# Low-frequency dispersion of hyperpolarizabilities and the limits of Kleinman symmetry

## Premises and conventions

Take a molecule with fixed nuclei, a real Hamiltonian and a nondegenerate ground state $g$. It couples to an electric field through $-\boldsymbol\mu\cdot\mathbf F$, without damping. Hyperpolarizabilities are Taylor coefficients: $\mu=\mu_0+\alpha F+\beta F^2/2+\gamma F^3/6+\dots$. With incoming frequencies $\omega_1,\omega_2,\dots$ and their sum $\omega_\sigma$, define $\omega_0=-\omega_\sigma$, so that

$$\sum_a\omega_a=0,\qquad \omega_L^2\equiv\sum_a\omega_a^2=\omega_\sigma^2+\omega_1^2+\omega_2^2+\dots$$

Perturbation theory in eigenstates with excitation energies $\hbar\Omega_m$ gives

$$\beta_{ijk}(\omega_0;\omega_1,\omega_2)=\frac1{\hbar^2}\sum_{\mathcal P}\sum_{m,n\ne g}\frac{\mu^i_{gm}\,\bar\mu^j_{mn}\,\mu^k_{ng}}{(\Omega_m+\omega_0)(\Omega_n-\omega_2)}.\tag{1}$$

Here $\bar\mu=\mu-\mu_{gg}$, and $\mathcal P$ runs over the six orderings of the pairs $(i,\omega_0)$, $(j,\omega_1)$, $(k,\omega_2)$. The low-frequency expansions assume nonzero static values, and frequencies whose partial sums are all smaller in magnitude than the lowest $\Omega_m$.

## Diagonal components at low frequency

The sum over $\mathcal P$ gives **full permutation symmetry**: indices may be exchanged together with their frequencies. Because the matrix elements are real, reversing an ordering and exchanging $m$ with $n$ amounts to reversing all frequencies. Hence $\beta$ is also **even** under that reversal.

The expansion of $\beta_{zzz}$ therefore consists of symmetric polynomials of even degree. At degree two these are spanned by $(\sum\omega_a)^2=0$ and $\omega_L^2$. At degree four, three frequencies with zero sum obey $\sum\omega_a^4=\omega_L^4/2$, which leaves $\omega_L^4$. With static value $\beta_0$,

$$\beta_{zzz}=\beta_0\left[1+A\omega_L^2+B\omega_L^4+O(\omega^6)\right].\tag{2}$$

$A$ and $B$ are coefficients of a single function, so they are independent of the process. Permutation and time-reversal symmetry hold for $\gamma$ under the same premises, and the degree-two argument gives $\gamma_{zzzz}=\gamma_0[1+A'\omega_L^2+O(\omega^4)]$ with its own constant $A'$.

Write $\omega_L^2=N\omega^2$. The Pockels effect (P), $(-\omega;\omega,0)$, has $N=2$. Second-harmonic generation (SH), $(-2\omega;\omega,\omega)$, has $N=6$. For $A\ne0$,

$$\frac{\beta_{\rm SH}-\beta_0}{\beta_{\rm P}-\beta_0}=3\left[1+\frac{4B}{A}\omega^2+O(\omega^4)\right].\tag{3}$$

Eliminating $A$ recovers the static value up to a fourth-order error:

$$\tfrac12(3\beta_{\rm P}-\beta_{\rm SH})=\beta_0\left[1-12B\omega^4+O(\omega^6)\right].\tag{4}$$

## Kleinman symmetry

Kleinman symmetry is invariance under exchange of indices with the frequencies left in place. At zero frequency it coincides with full permutation symmetry and therefore holds. Evenness excludes a violation at first order.

Let $\beta_{(zxx)}$ be any component with one $z$ and two $x$ indices, and $\omega_z$ the frequency paired with $z$. It is symmetric in the two remaining frequencies, so its quadratic part is spanned by $\omega_L^2$ and $\omega_z^2$:

$$\beta_{(zxx)}=\beta_0'\left[1+C\omega_L^2+D\omega_z^2+O(\omega^4)\right].$$

Consequently

$$K\equiv\frac{\beta_{xxz}}{\beta_{zxx}}=1+D(\omega_2^2-\omega_0^2)+O(\omega^4).$$

For $D\ne0$, Kleinman symmetry breaks at second order: $K-1$ starts as $-D\omega^2$ for P and $-3D\omega^2$ for SH.

## Scaling in a three-state model

As a stand-in for the process gas H₂O, assume a ground state and two excited states $p,q$, both at $\hbar\Omega$. The nonzero elements of $\bar\mu$ are assumed to be $\mu^z_{gp}=\mu^x_{gq}=M$, their transposes, and $\bar\mu^z_{pp}=\bar\mu^z_{qq}=\Delta$.

By (1), $\beta$ has the dimension dipole³/energy². The dipoles factor out as $M^2\Delta$ at any size, leaving $u=\omega/\Omega$ as the single dispersion parameter. Write $u_a=\omega_a/\Omega$ and $u_L=\omega_L/\Omega$, and let $u',u''$ be the scaled frequencies paired with $x$. Summing the orderings gives

$$\beta_0=\frac{6M^2\Delta}{(\hbar\Omega)^2},\qquad \beta_{zzz}=\beta_0\frac{1-u_L^2/6}{\prod_{a=0}^2(1-u_a^2)},\qquad \beta_{(zxx)}=\frac{\beta_0}{3}\,\frac{1-u'u''}{(1-u'^2)(1-u''^2)}.$$

Expansion yields

$$A=\frac5{6\Omega^2},\qquad B=\frac7{12\Omega^4},\qquad C=\frac3{2\Omega^2},\qquad D=-\frac2{\Omega^2}.$$

Expanding the closed forms in $u^2$ and in $u^{-2}$ gives the model's two regimes:

| Quantity | Closed form | $u\ll1$ | $u\gg1$ |
|---|---|---|---|
| $\beta_{\rm P}/\beta_0$ | $\frac{1-u^2/3}{(1-u^2)^2}$ | $1+\frac53u^2+\frac73u^4$ | $-\frac1{3u^2}\left(1-\frac1{u^2}\right)$ |
| $\beta_{\rm SH}/\beta_0$ | $\frac1{(1-u^2)(1-4u^2)}$ | $1+5u^2+21u^4$ | $\frac1{4u^4}\left(1+\frac5{4u^2}\right)$ |
| $K_{\rm P}$ | $\frac{1+u^2}{1-u^2}$ | $1+2u^2+2u^4$ | $-\left(1+\frac2{u^2}\right)$ |
| $K_{\rm SH}$ | $\frac{1+2u^2}{1-4u^2}$ | $1+6u^2+24u^4$ | $-\frac12\left(1+\frac3{4u^2}\right)$ |

Poles end the convergence of the small-$u$ series at $u=1$ for P and $u=1/2$ for SH. The large-$u$ series converge for $u>1$. There $\beta_{zzz}$ decays as $u^{-2}$ for P and as $u^{-4}$ for SH, and $\beta_{\rm P}$ changes sign at $u=\sqrt3$.

## Crossovers and numbers

Assume $\hbar\Omega$ = 10 eV, $M$ = 1.5 D and $\Delta$ = 2 D. All resulting numbers belong to the model and are not properties of water. The static value is $\beta_0$ = 12.2 in atomic units, $e^3a_0^3/E_h^2$.

Define a crossover as the frequency at which an approximation first reaches a relative error $\varepsilon$. Equating the first omitted term to $\varepsilon$ gives the leading-order estimates below. The photon energies solve the closed forms for $\varepsilon$ = 0.01.

| Approximation | Crossover $u$, leading order | P (eV) | SH (eV) |
|---|---|---|---|
| $\beta_{zzz}=\beta_0$ | $[6\varepsilon/(5N)]^{1/2}$ | 0.775 | 0.448 |
| $\beta_{zzz}=\beta_0(1+A\omega_L^2)$ | $[12\varepsilon/(7N^2)]^{1/4}$ | 2.58 | 1.49 |
| $K=1$, with error $K-1$ | $(\varepsilon/2)^{1/2}$ for P, $(\varepsilon/6)^{1/2}$ for SH | 0.705 | 0.407 |

In each row the leading-order Pockels crossover is $\sqrt3$ times the SH one.

At a wavelength of 1064 nm, the photon energy is 1.17 eV and $u$ = 0.117:

| Quantity | P | SH |
|---|---|---|
| $\beta_{zzz}/\beta_0$, closed form | 1.0231 | 1.0720 |
| $1+A\omega_L^2$ | 1.0226 | 1.0679 |
| $K$, closed form | 1.0275 | 1.0861 |

The ratio of the dispersion increments is 3.121, against 3.114 from (3) and 3 in the static limit. The left side of (4) equals 0.9986 $\beta_0$. At this wavelength the quadratic law meets the tolerance for both processes, while the static value and Kleinman symmetry both miss it.

The photon energy is varied in the figure at fixed $\hbar\Omega$ = 10 eV, showing the relative errors of the static value and of the quadratic law against the closed forms of $\beta_{zzz}$. Keeping the term $A\omega_L^2$ moves the crossing of the tolerance $\varepsilon$ = 0.01 from 0.775 to 2.58 eV for P, and from 0.448 to 1.49 eV for SH. The line marking 1064 nm lies between the two crossovers of each process.

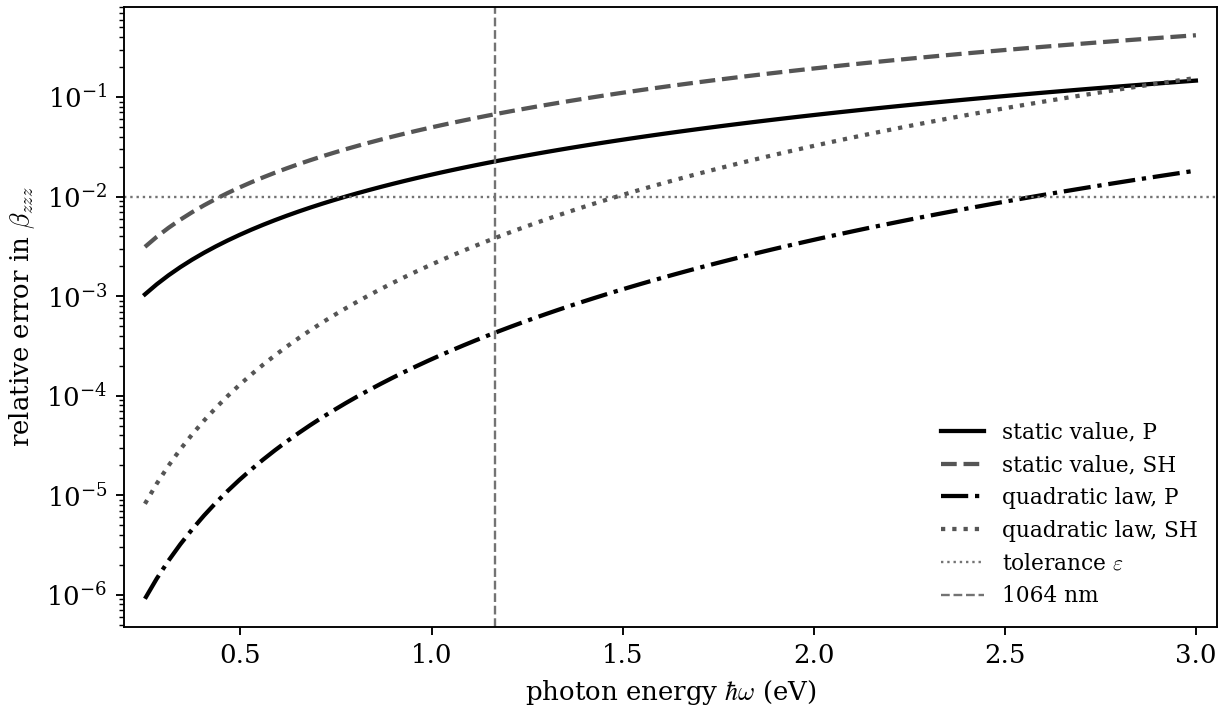

